**Conventions.** Free electrons have mass $m$, charge $-e$ with $e>0$, density $n$, Fermi wavenumber $k_F=(3\pi^2n)^{1/3}$ and Fermi velocity $v_F=\hbar k_F/m$. They are degenerate and in the normal state. Elastic, isotropic impurity scattering gives a relaxation time $\tau$, a mean free path $l=v_F\tau$ and a residual resistivity $\rho_0=m/(ne^2\tau)$. The crystal has mass density $\rho_m$ and longitudinal sound speed $v$. The coefficient $\alpha$ refers to energy: a sound wave's energy flux falls as $e^{-\alpha z}$. The symbol $\kappa_g$ denotes the heat conductivity of the longitudinal phonon branch, with electrons as the sole scatterers of phonons. Throughout, $x=ql$.

## 1. On the collision term: relaxation towards what?

**Problem.** A longitudinal wave moves the lattice with velocity $u\,e^{i(qz-\omega t)}$, where $\omega=vq$. Electrons screen the ionic charge completely. Find the linearised kinetic equation for the part of the electron distribution that collisions remove.

**Solution.** The impurities move with the lattice. Collisions therefore drive the electrons towards a Fermi distribution that is centred on the velocity $u$ and has the local density, not towards the distribution at rest.

Continuity of the ions gives $-i\omega\,\delta n+iqnu=0$, so $\delta n=nu/v$. By neutrality the electrons have the same density change. With the density of states $g=3n/(mv_F^2)$, the local Fermi energy shifts by

$$\delta\varepsilon_F=\frac{\delta n}{g}=\frac{mv_F^2}{3}\,\frac{u}{v}.$$

Let $\mu$ be the cosine of the angle between electron velocity and $q$. Write the distribution as $f=f_0+(-\partial f_0/\partial\varepsilon)\,\psi$ with

$$\psi=mv_F\mu u+\delta\varepsilon_F+\chi .$$

The first two terms are the moving local equilibrium, and $\chi$ is what collisions remove. In a field $E$ along $z$ the Boltzmann equation reads

$$(-i\omega+iqv_F\mu)\psi+eEv_F\mu=-\chi/\tau .$$

Insert $\psi$ and use $i\omega\,\delta\varepsilon_F=iqmv_F^2u/3$. After multiplication by $\tau$,

$$(1-i\omega\tau+ix\mu)\,\chi=-ix\,mv_Fu\left(\mu^2-\tfrac13\right)-l\mathcal F\mu,$$

$$\mathcal F=eE+iq\,\delta\varepsilon_F-i\omega mu .$$

The term $-\tfrac13$ comes from the density change. A uniform swelling of the Fermi sphere that matches the new density is already local equilibrium, so it drives no relaxation.

## 2. On the electric field: neutrality fixes it

**Problem.** Determine $\mathcal F$ in the limit $v/v_F\to0$ at fixed $x$.

**Solution.** Since $\omega\tau=xv/v_F$, the term $i\omega\tau$ drops out. Let $\langle\cdot\rangle$ be the average over directions. The density is already carried by $\delta\varepsilon_F$, so neutrality requires $\langle\chi\rangle=0$. The average of the kinetic equation then gives $ix\langle\mu\chi\rangle=0$: the electron current equals $nu$ without a second condition.

The averages needed follow from one integral:

$$A=\left\langle\frac1{1+ix\mu}\right\rangle=\frac{\arctan x}{x},$$

$$\left\langle\frac{\mu}{1+ix\mu}\right\rangle=\frac{1-A}{ix},\qquad
\left\langle\frac{\mu^2}{1+ix\mu}\right\rangle=\frac{1-A}{x^2}.$$

The condition $\langle\chi\rangle=0$ becomes

$$l\mathcal F\,\frac{1-A}{ix}=-ix\,mv_Fu\left[\frac{1-A}{x^2}-\frac A3\right].$$

Multiplication by $ix/(1-A)$ gives

$$\mathcal F=-\frac{mu}{\tau}\,P(x),\qquad
P(x)=\frac{x^2\arctan x}{3(x-\arctan x)}-1 .$$

The function $P$ thus appears first as a force, before any energy balance is drawn up.

## 3. On the attenuation: where the energy is lost

**Problem.** Derive $\alpha$ from the entropy that collisions produce.

**Solution.** Collisions conserve electron number and the energy measured in the lattice frame. The local-equilibrium part of the distribution therefore contributes nothing to the entropy production. What remains, for a real deviation $\chi$, is a heating rate per volume $g\langle\chi^2\rangle/\tau$. For complex amplitudes the time average is

$$Q=\frac{g}{2\tau}\langle|\chi|^2\rangle .$$

The average needs no new integral over angles. Multiply the kinetic equation by $\chi^*$, average, and take the real part. With $\langle\chi\rangle=\langle\mu\chi\rangle=0$,

$$\langle|\chi|^2\rangle=\mathrm{Re}\left[-ix\,mv_Fu\,\langle\mu^2\chi^*\rangle\right].$$

Multiply the kinetic equation by $\mu$ instead and average. The odd moments vanish, which leaves $ix\langle\mu^2\chi\rangle=-l\mathcal F/3$. Together,

$$\langle|\chi|^2\rangle=\frac{m^2v_F^2|u|^2}{3}\,P(x),\qquad
Q=\frac{nm}{2\tau}|u|^2P(x).$$

The left side of the first relation is positive for $x>0$, hence so is $P$. The wave has mean energy density $\tfrac12\rho_m|u|^2$, kinetic and elastic parts together, and its energy flux is $v$ times this. Therefore

$$\boxed{\;\alpha=\frac{nm}{\rho_m v\tau}\left[\frac{x^2\arctan x}{3(x-\arctan x)}-1\right],\quad x=ql\;}$$

The velocity in the prefactor is the sound speed. The Fermi velocity enters through $l$.

## 4. On “ineffectiveness”: which electrons absorb?

**Problem.** Find $P$ for small and large $x$, and identify the directions of motion that carry the dissipation.

**Solution.** *Small $x$.* With $\arctan x=x-x^3/3+x^5/5-\dots$,

$$\frac{x^2\arctan x}{3(x-\arctan x)}=\frac{1-\frac13x^2+\dots}{1-\frac35x^2+\dots}=1+\frac4{15}x^2+\dots$$

The leading 1 cancels, so $P\to\frac4{15}x^2$. The kinetic equation gives the same result directly: to first order $\chi=-ix\,mv_Fu(\mu^2-\frac13)$, and $\langle(\mu^2-\frac13)^2\rangle=\frac4{45}$. The dissipation is spread over the whole Fermi surface.

*Large $x$.* With $\arctan x\to\pi/2$, $P\to\frac{\pi}{6}x$. To locate the dissipation, write out the solution of the kinetic equation:

$$\frac{|\chi|^2}{m^2v_F^2|u|^2}=\frac{x^2(\mu^2-\frac13)^2+P^2\mu^2}{1+x^2\mu^2}.$$

The part $\frac19x^2/(1+x^2\mu^2)$ averages to $\frac19x\arctan x\to\frac{\pi}{18}x$, which is $P/3$ to leading order. All other parts stay bounded. The leading dissipation thus comes from a belt with $|\mu|$ of order $1/x$, where electrons run nearly parallel to the wavefronts.

*Ineffectiveness.* The clean law, continued to small $x$, would predict $\frac{\pi}{6}x$. The ratio of the true value to this continuation is

$$\frac{P(x)}{\pi x/6}\to\frac{8}{5\pi}\,x\qquad(x\to0).$$

It vanishes with $ql$: an electron that is scattered many times within one wavelength stays close to the local equilibrium of the moving lattice and takes up little energy.

The prefactor of $\alpha$ also contains $\tau$. In full, at fixed $q$,

$$\alpha\to\frac{\pi}{6}\frac{nmv_F}{\rho_mv}\,q\quad(x\gg1),\qquad
\alpha\to\frac4{15}\frac{nmv_F}{\rho_mv}\,q^2l\quad(x\ll1).$$

The first is independent of impurity content. The second falls as impurities are added.

## 5. On the conductivity: one variable suffices

**Problem.** Express $\kappa_g$ through $\alpha$ and show that, for a fixed host, $\kappa_g/(\rho_0T)$ depends on $T$ and $\rho_0$ through $T/\rho_0$.

**Solution.** Three premises enter. Each phonon mode relaxes independently with mean free path $1/\alpha$. Thermal phonons have $q\ll k_F$, so the long-wave $\alpha$ applies to them. The temperature lies far enough below the Debye temperature that the integral over modes may run to infinity. With $y=\hbar vq/(k_BT)$, kinetic theory gives

$$\kappa_g=\frac v3\int_0^\infty\frac{q^2\,dq}{2\pi^2}\,k_B\frac{y^2e^y}{(e^y-1)^2}\,\frac1{\alpha(q)} .$$

Define the thermal wavenumber $q_T=k_BT/(\hbar v)$ and

$$X=q_Tl=\frac{k_Bk_F}{ne^2v}\,\frac{T}{\rho_0},$$

where $l=\hbar k_F/(ne^2\rho_0)$ was used. Since $ql=Xy$,

$$\kappa_g=\frac{k_B\rho_mv^2\tau}{6\pi^2nm}\,q_T^3\int_0^\infty\frac{y^4e^y}{(e^y-1)^2}\,\frac{dy}{P(Xy)} .$$

Now set $R(x)=x^2/P(x)$, which is finite at $x=0$. This takes a factor $1/(X^2y^2)$ out of $1/P$. With $\tau/l^2=ne^2\rho_0/(mv_F^2)$ the prefactor becomes proportional to $\rho_0T$:

$$\boxed{\;\frac{\kappa_g}{\rho_0T}=K\,\Phi(X),\qquad K=\frac{5}{24}\,\frac{\rho_mvk_B^2e^2}{\hbar^3k_F^2}\;}$$

$$\Phi(X)=\frac4{5\pi^2}\int_0^\infty\frac{y^2e^y}{(e^y-1)^2}\,R(Xy)\,dy .$$

The function $\Phi$ contains no material parameter. The host enters through $K$ and through the factor between $X$ and $T/\rho_0$. Alloys of one host therefore share one curve of $\kappa_g/(\rho_0T)$ against $T/\rho_0$, provided that alloying changes $l$ and leaves $n$, $\rho_m$ and $v$ fixed.

## 6. On the two power laws: exchanging limit and integral

**Problem.** Obtain $\kappa_g$ for $X\to0$ and $X\to\infty$, with prefactors.

**Solution.** From Problem 4, $R(0)=\frac{15}4$ and $R(x)/x\to6/\pi$ for large $x$. As $R$ is continuous, there is a constant $C$ with $R(x)\le C(1+x)$. For $X\le1$ this bounds $R(Xy)$ by $C(1+y)$. For $X\ge1$ it bounds $R(Xy)/X$ by the same expression. The thermal weight makes $C(1+y)$ integrable, so dominated convergence allows the limit inside the integral in both cases.

*Dirty limit, $X\to0$.* With $\int_0^\infty y^2e^y(e^y-1)^{-2}dy=\pi^2/3$,

$$\Phi\to1,\qquad \kappa_g\to K\rho_0T .$$

*Clean limit, $X\to\infty$.* With $\int_0^\infty y^3e^y(e^y-1)^{-2}dy=6\zeta(3)$,

$$\Phi\to\frac{X}{X_*},\qquad X_*=\frac{5\pi^3}{144\,\zeta(3)},$$

$$\kappa_g\to\frac{6\zeta(3)}{\pi^3}\,\frac{\rho_mk_B^3T^2}{n\hbar^3k_F}.$$

Both $\rho_0$ and the sound speed have cancelled from the clean result. The limit $v/v_F\to0$ of Problem 2 is taken first and $X\to\infty$ second.

The two asymptotes cross at $X=X_*=$ 0.896. For a given alloy this defines a crossover temperature

$$T_*=X_*\,\frac{ne^2v}{k_Bk_F}\,\rho_0,$$

which is proportional to the residual resistivity.

The full $\Phi(X)$ passes gradually from the dirty to the clean asymptote and lies above both around their crossing at $X_*$. It is plotted against $X=q_Tl$ on logarithmic axes, together with the two limits; no material parameter has to be fixed.

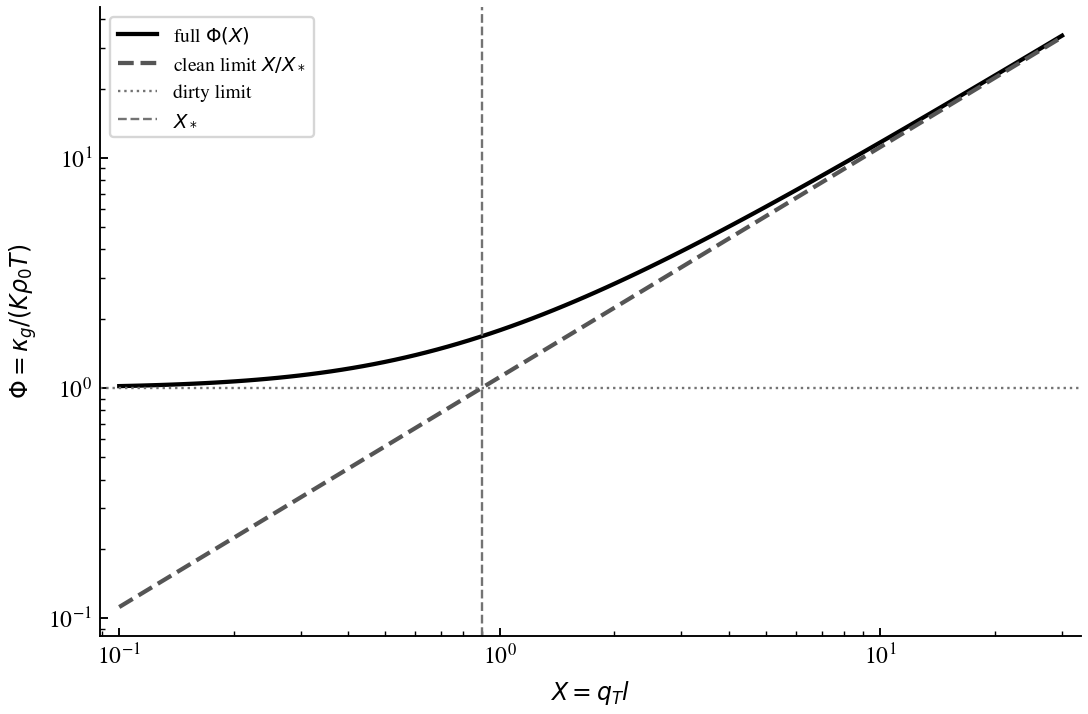

## 7. Two indium alloys in the normal state

**Problem.** Two dilute indium alloys, A and B, have residual resistivities of 4 × 10⁻⁸ Ω m and 1.6 × 10⁻⁷ Ω m. Both are taken to be in the normal state at 1 K and 4 K. Represent the common host by a free-electron model with assumed electron density 10²⁹ m⁻³, assumed mass density 7000 kg/m³ and assumed longitudinal sound speed 2500 m/s. Find $\kappa_g$ at both temperatures and compare it with the electronic conductivity $\kappa_e$.

**Solution.** All results below belong to this model.

*Premises.* The model gives $v/v_F=$ 0.00150. At 4 K it gives $q_T/k_F=$ 0.0146. These are the two small ratios used in Problems 2 and 5.

*Crossover.* The host constant is $K=$ 7.38 × 10⁴ A² m⁻² K⁻². The crossover temperatures are $T_*=$ 1.16 K for alloy A and 4.64 K for alloy B.

*Electronic part.* Elastic scattering of degenerate electrons obeys the Wiedemann–Franz law,

$$\kappa_e=\frac{\pi^2k_B^2}{3e^2}\,\frac{T}{\rho_0}.$$

*Values.* Numerical integration of $\Phi(X)$ gives the table. Conductivities are in W m⁻¹ K⁻¹, and $\kappa_g/(\rho_0T)$ is in A² m⁻² K⁻².

| Alloy | $T$ (K) | $X$ | $\Phi(X)$ | $\kappa_g$ | $\kappa_g/(\rho_0T)$ | $\kappa_e$ |
|---|---|---|---|---|---|---|
| A | 1 | 0.772 | 1.55 | 0.00459 | 1.15 × 10⁵ | 0.611 |
| A | 4 | 3.09 | 4.03 | 0.0475 | 2.97 × 10⁵ | 2.44 |
| B | 1 | 0.193 | 1.06 | 0.0126 | 7.85 × 10⁴ | 0.153 |
| B | 4 | 0.772 | 1.55 | 0.0734 | 1.15 × 10⁵ | 0.611 |

*The common curve.* Alloy A at 1 K and alloy B at 4 K have the same $T/\rho_0$. Their entries for $\kappa_g/(\rho_0T)$ coincide, although the two conductivities differ by the factor 16, the ratio of their products $\rho_0T$.

*The apparent power of $T$.* Between the two temperatures the mean logarithmic slope

$$p=\frac{\ln[\kappa_g(T_2)/\kappa_g(T_1)]}{\ln(T_2/T_1)}$$

is 1.69 for alloy A and 1.27 for alloy B. Both lie between the dirty value 1 and the clean value 2, with the purer alloy nearer to 2. A fitted power between 1 and 2 thus needs no second scattering process in this model.

*The effect of impurities.* At 4 K the dirtier alloy has the larger $\kappa_g$ and the smaller $\kappa_e$. Impurities shorten the electrons' mean free path, which lowers $\kappa_e$. They also make the electrons less effective absorbers of phonons, which raises $\kappa_g$. The ratio $\kappa_g/\kappa_e$ at this temperature is 0.0195 in alloy A and 0.120 in alloy B. In the dirty limit it becomes

$$\frac{\kappa_g}{\kappa_e}\to\frac{5}{8\pi^2}\,\frac{\rho_mve^4}{\hbar^3k_F^2}\,\rho_0^2,$$

which is independent of temperature and quadratic in the residual resistivity.